Rolling before sliding for a sphere in wall shear

A sphere adheres to a plane wall through a small flattened contact, and a liquid flows along the wall. The flow pushes the sphere downstream and also turns it forward. As the wall shear stress rises, the contact gives way either by slipping or by tipping over its downstream edge, which begins a roll. The result derived here is that tipping comes first when

a/R < κ f, with κ = 1.37,

where a is the contact radius, R the sphere radius and f the static friction coefficient.

Premises and conventions

The wall is the plane z = 0, with the liquid at z > 0. The x axis points downstream. The contact is a disc of radius a in the wall, centred at the origin P. Positive couples are along +y; such a couple moves the top of the sphere downstream. The unit vectors are x̂, ŷ and ẑ. The premises are as follows.

(A) The liquid is Newtonian and incompressible, with viscosity μ, and it obeys the steady Stokes equations with no slip on wall and sphere. Far from the sphere its velocity is γz x̂. The wall shear stress of this undisturbed flow is τ = μγ > 0.

(B) The contact is small, a ≪ R. The flow load on the sphere is taken to be that on a complete sphere touching the wall at P, and the centre C is put at height R. The disc enters the mechanics of the contact, but not the flow problem.

(C) Without flow, the sphere is pressed to the wall by a total normal force F_ad > 0, whose line of action is the z axis. It contains the attraction and every other normal load present at rest. It is unchanged up to the first instant of motion.

(D) The wall answers with a contact pressure p ≥ 0 inside the disc and with friction. The friction obeys Coulomb's law: its magnitude per area is at most fp while the surfaces stick, and equals fp, directed against the slip, at the first instant of slip.

(E) The sphere is rigid and homogeneous, with mass m and moment of inertia (2/5)mR² about any axis through C. The small volume lost at the flat is disregarded, in line with (B).

(F) The stress τ is raised slowly from zero, so the sphere is at rest until a threshold is reached.

Components of the flow load

The Stokes equations are linear, so every component of force and couple on the fixed sphere is proportional to τ. Symmetry removes most of them.

Reflect the system in the plane x = 0. The sphere and wall are unchanged, but the flow reverses, so τ becomes −τ. The vertical force keeps its sign under this reflection. It must therefore be even in τ. Linearity makes it odd in τ, so it is zero: there is no lift under premise (A).

Now reflect in the plane y = 0. Both the geometry and the flow are unchanged. A force along y would change sign and must vanish. A couple is an axial vector, so its x and z components change sign under this reflection and must vanish too. What remains is a drag F_D along +x and a couple T along y, taken about C.

Measure lengths in R, velocities in γR and stresses in μγ = τ. The flow problem for a touching sphere then contains no parameter. Hence

F_D = C_D τR²,  T = C_T τR³,  (1)

where C_D and C_T are pure numbers.

Values of the two coefficients

The coefficients are conveniently expressed through the load on the same fixed sphere in an unbounded liquid. Let r′ = (x′, y′, z′) be the position relative to C. The undisturbed velocity γ(R + z′) x̂ is the sum of three parts:

- a uniform stream γR x̂;
- a rigid rotation (γ/2) ŷ × r′, with components (γ/2)(z′, 0, −x′);
- a straining flow with components (γ/2)(z′, 0, x′).

The straining flow exerts neither force nor couple on an isolated sphere. By isotropy, no vector can be formed linearly from its symmetric rate tensor, and the antisymmetric contraction that could give an axial vector vanishes.

For a uniform stream U, Stokes's solution gives a traction 3μU/(2R) along the stream at every point of the surface, apart from a constant pressure that has no resultant. Multiplication by the area 4πR² gives the drag 6πμRU. With U = γR this is 6πτR².

For a liquid rotating with angular velocity ω ŷ around the fixed sphere, the traction is 3μω ŷ × n, where n is the outward unit normal. The y component of its moment about C, per area, is

3μωR(n_x² + n_z²).

The average of n_x² + n_z² over a sphere is 2/3, so the couple is 4πR² · 3μωR · 2/3 = 8πμωR³. With ω = γ/2 this is 4πτR³.

O'Neill's solution of the Stokes equations for a fixed sphere touching a plane in linear shear multiplies these two reference loads by the factors k_F = 1.701 and k_T = 0.944. This solution is used here as a known theorem under premises (A) and (B). Therefore

C_D = 6πk_F = 32.1,  C_T = 4πk_T = 11.9.  (2)

Moment about the contact

Let t be the traction of the liquid on the surface element dS. Positions relative to P and to C differ by the constant vector Rẑ, so

∫(r′ + Rẑ) × t dS = T ŷ + Rẑ × F_D x̂ = (T + RF_D) ŷ.

Drag and couple turn the sphere in the same sense. The moment about the contact centre is

M = T + RF_D = C_M τR³,  C_M = C_D + C_T = 43.9.  (3)

Define κ by M = κRF_D. From (1) to (3),

κ = C_M/C_D = 1 + 2k_T/(3k_F) = 1.37.  (4)

The flow load is thus equivalent to a single horizontal force F_D acting at height κR above the wall. Because there is no vertical flow force, M has the same value about every point of the line y = z = 0, including the downstream edge of the disc.

When the sphere can stay at rest

Let N be the resultant of the contact pressure, x_c the x coordinate of its centre, and Q the friction force on the sphere, counted positive upstream. By the symmetry in y, the centre of pressure lies on the x axis. An upward force N at x_c has the moment x_c x̂ × Nẑ = −x_c N ŷ about P. Friction acts in the wall plane along a line through P and has no moment about P. At rest, the balances of force and moment read

N = F_ad,  Q = F_D,  x_c N = M.  (5)

Two conditions follow. Summing Coulomb's law over the disc gives Q ≤ fN, hence

F_D ≤ fF_ad.  (6)

Since p ≥ 0 and no point of the disc has x > a,

x_c N = ∫xp dA ≤ a∫p dA = aN,

hence

M ≤ aF_ad.  (7)

The largest restoring moment is therefore the normal force times the contact radius. It is approached as the reaction moves to the downstream edge.

Conversely, rest is possible if (6) holds and M < aF_ad. Take x_c = M/F_ad, which lies between 0 and a. Put a uniform pressure on a circular patch of radius a − x_c centred at (x_c, 0). The patch lies inside the disc and touches its downstream edge. Its pressure can carry the resultant F_ad, and its centre of pressure is x_c by symmetry. Let the friction per area be (F_D/F_ad)p, directed upstream. It obeys Coulomb's law at every point, has the resultant F_D, and gives no couple about z because the patch is symmetric in y. All balances are satisfied.

The two threshold stresses

Inserting (1) into (6) and (3) into (7), with equality, gives

τ_slide = fF_ad/(C_D R²),  (8)

τ_roll = aF_ad/(C_M R³).  (9)

Their ratio is

τ_roll/τ_slide = (C_D/C_M)(a/R)/f = (a/R)/(κf).  (10)

The normal force has cancelled. The moment limit is reached first when this ratio is below one, that is, when a/R < κf. It remains to show that breaking the moment limit starts a tip without slip, and that breaking the friction limit first starts a slip without a tip.

Equations for the first instant of motion

At the first instant all velocities are zero, so the flow load still has its static value. Let α be the angular acceleration along +y. Let s be the downstream acceleration of the contact: of the supporting edge if the sphere tips, and of the whole disc if α = 0.

If α > 0, the sphere tips over the downstream edge at x = a. Relative to this edge, the centre C lies at −a x̂ + Rẑ, and its acceleration is

s x̂ + αŷ × (−a x̂ + Rẑ) = (s + Rα) x̂ + aα ẑ.

If α < 0, the support is the upstream edge at x = −a, and the upward acceleration becomes a|α|. In all cases

m(s + Rα) = F_D − Q,  (11)

ma|α| = N − F_ad,  (12)

(2/5)mR²α = T + RQ − x_c N,  (13)

with x_c = a for α > 0, x_c = −a for α < 0, and |x_c| ≤ a for α = 0. Equation (13) is the moment balance about C. In it, the upstream friction force acts a distance R below C and contributes +RQ. Equation (12) gives N ≥ F_ad, so contact is not lost altogether.

Motions that are excluded

Backward tipping, α < 0. Equation (13) would need T + RQ + aN < 0, hence Q < 0. Then (11) gives s + Rα > 0, and so s > 0. But downstream slip has Q = fN > 0, a contradiction.

Backward slip, s < 0. Here Q = −fN. If α = 0, (11) gives ms = F_D + fN > 0, a contradiction. If α > 0, (11) gives mRα = F_D + fN − ms > F_D. On the other hand, (13) gives mRα < (5/2)T/R = (5/2)(κ − 1)F_D. The two statements conflict if (5/2)(κ − 1) < 1, which is the same as κ < 7/5. The value in (4) satisfies this inequality.

Thus α ≥ 0 and s ≥ 0. Two further implications settle the order of events.

Downstream slip needs τ > τ_slide. If s > 0, then Q = fN ≥ fF_ad, and (11) gives F_D > Q. Hence F_D > fF_ad.

Forward tipping needs τ > τ_roll. If α > 0, equation (11) with s ≥ 0 gives Q < F_D. Equation (13), with x_c = a and N ≥ F_ad, then gives

0 < (2/5)mR²α < T + RF_D − aF_ad = M − aF_ad.

Below both thresholds the sphere therefore stays at rest: rest is possible, and every motion is excluded.

Which motion begins

Case a/R < κf. By (10), τ_roll < τ_slide. For a stress between them, rest violates (7) and slip is excluded. The remaining possibility is α > 0 with s = 0, a tip about a sticking edge. To see that it satisfies every condition, insert Q = F_D − mRα and N = F_ad + maα into (13):

T + RF_D − aF_ad = mα(2R²/5 + R² + a²),

so that

mα = (M − aF_ad)/(7R²/5 + a²).  (14)

This is positive because M > aF_ad. It also obeys mRα < (5/7)M/R = (5/7)κF_D < F_D, again because κ < 7/5. Hence 0 < Q < F_D. Together with N > F_ad this yields

Q/N < F_D/F_ad < f.

The edge sticks while the sphere turns over it: rolling begins without sliding.

Case a/R > κf. Now τ_slide < τ_roll. Between these stresses, rest violates (6) and tipping is excluded. The motion is a slip with α = 0, N = F_ad and Q = fF_ad. Equation (11) gives ms = F_D − fF_ad > 0, as required. Equation (13) locates the reaction at

x_c = (T + RfF_ad)/F_ad < (T + RF_D)/F_ad = M/F_ad < a.

The reaction lies inside the disc, so the sphere slides without turning.

In the marginal case a/R = κf the two thresholds coincide. Under premises (A) to (F), the condition for rolling before sliding is therefore

a/R < κf = 1.37 f.  (15)

Geometric meaning

At the tipping threshold three forces are in balance: the flow force, equivalent to F_D at height κR; the normal force F_ad along the z axis; and the wall reaction at the downstream edge. The first two lines of action meet at height κR above P, so the reaction must also pass through that point. Its inclination to the wall normal has the tangent a/(κR). The edge sticks if this tangent is smaller than f, which is condition (15). A smaller contact makes the reaction steeper and reduces the friction that tipping requires.

Numerical illustration: a sphere on silicon

Consider a polystyrene sphere of diameter 1000 nm on a silicon wall, so R = 500 nm. The contact enters through assumed model parameters: a contact radius a = 50 nm, a static friction coefficient f = 0.2, and a normal force F_ad = 1.0 × 10⁻⁸ N. The liquid has an assumed viscosity of 0.001 kg/(m s) and an assumed density of 1000 kg/m³. The results belong to this model and are not measured properties of polystyrene on silicon.

The two sides of (15) are

a/R = 0.100,  κf = 0.274.

The left side is smaller, so the model sphere rolls first. Equations (9) and (8) give

τ_roll = 91.1 Pa,  τ_slide = 250 Pa.

At the rolling threshold the drag is 7.30 × 10⁻¹⁰ N. The friction coefficient needed to hold the edge is a/(κR) = 0.0730, below the assumed f.

The first instant of motion can also be checked at the stress midway between the thresholds, 170 Pa. Equation (14) then gives Q/N = 0.0743, again below f. The mass is not needed, because only the product mα enters Q and N.

The Reynolds number ργR²/μ, with ρ the liquid density and γ = τ/μ, is 0.0228 at the rolling threshold and 0.0624 at the sliding threshold; premise (A) sets the corresponding inertial terms to zero.

With the same f, the contact radius at which the order would change is κfR = 137 nm. The assumed contact radius lies below it, and the first motion of the model sphere is a roll over the downstream edge of its contact.

The contact radius a is varied in the plot of the two threshold stresses, with R = 500 nm, f = 0.2 and F_ad = 1.0 × 10⁻⁸ N held fixed. The rolling threshold rises in proportion to a, while the sliding threshold stays constant, and they cross at a = κfR. The lower line gives the stress at which the sphere first moves: by rolling to the left of the crossing, by sliding to the right.

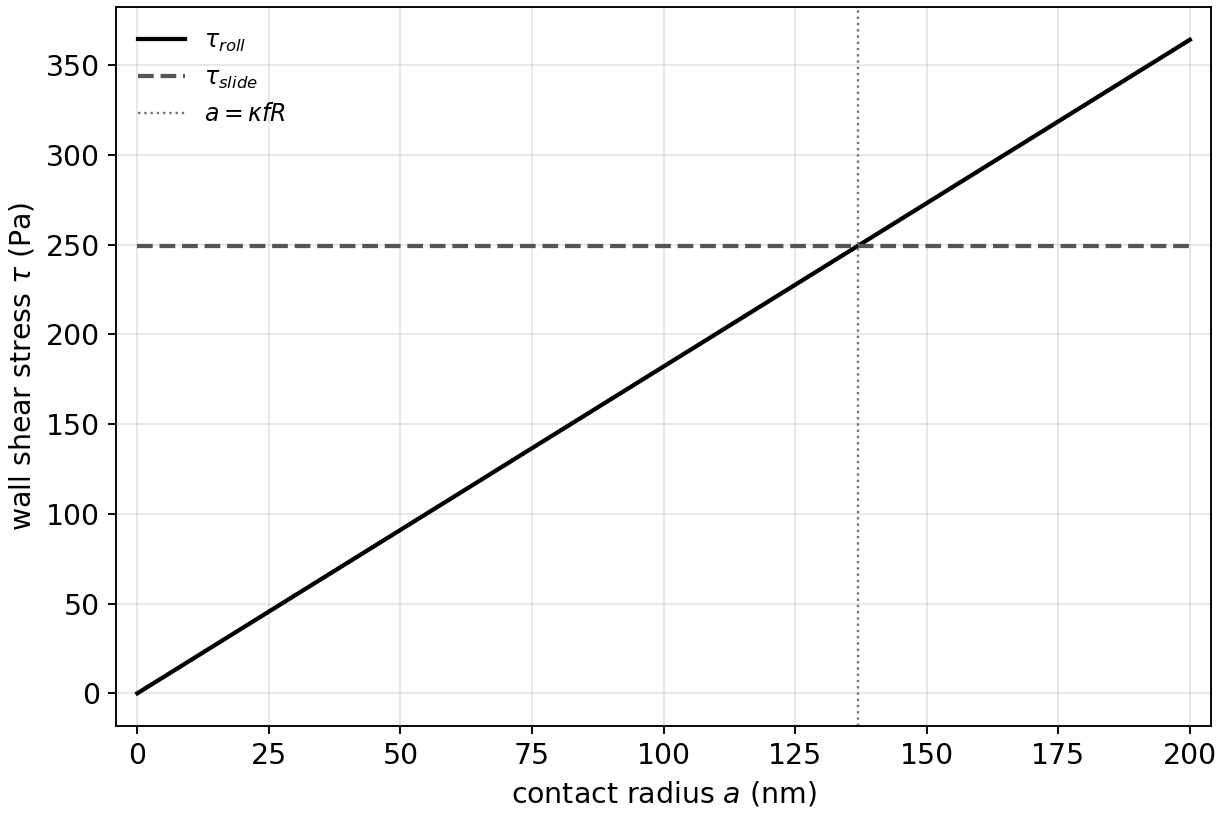

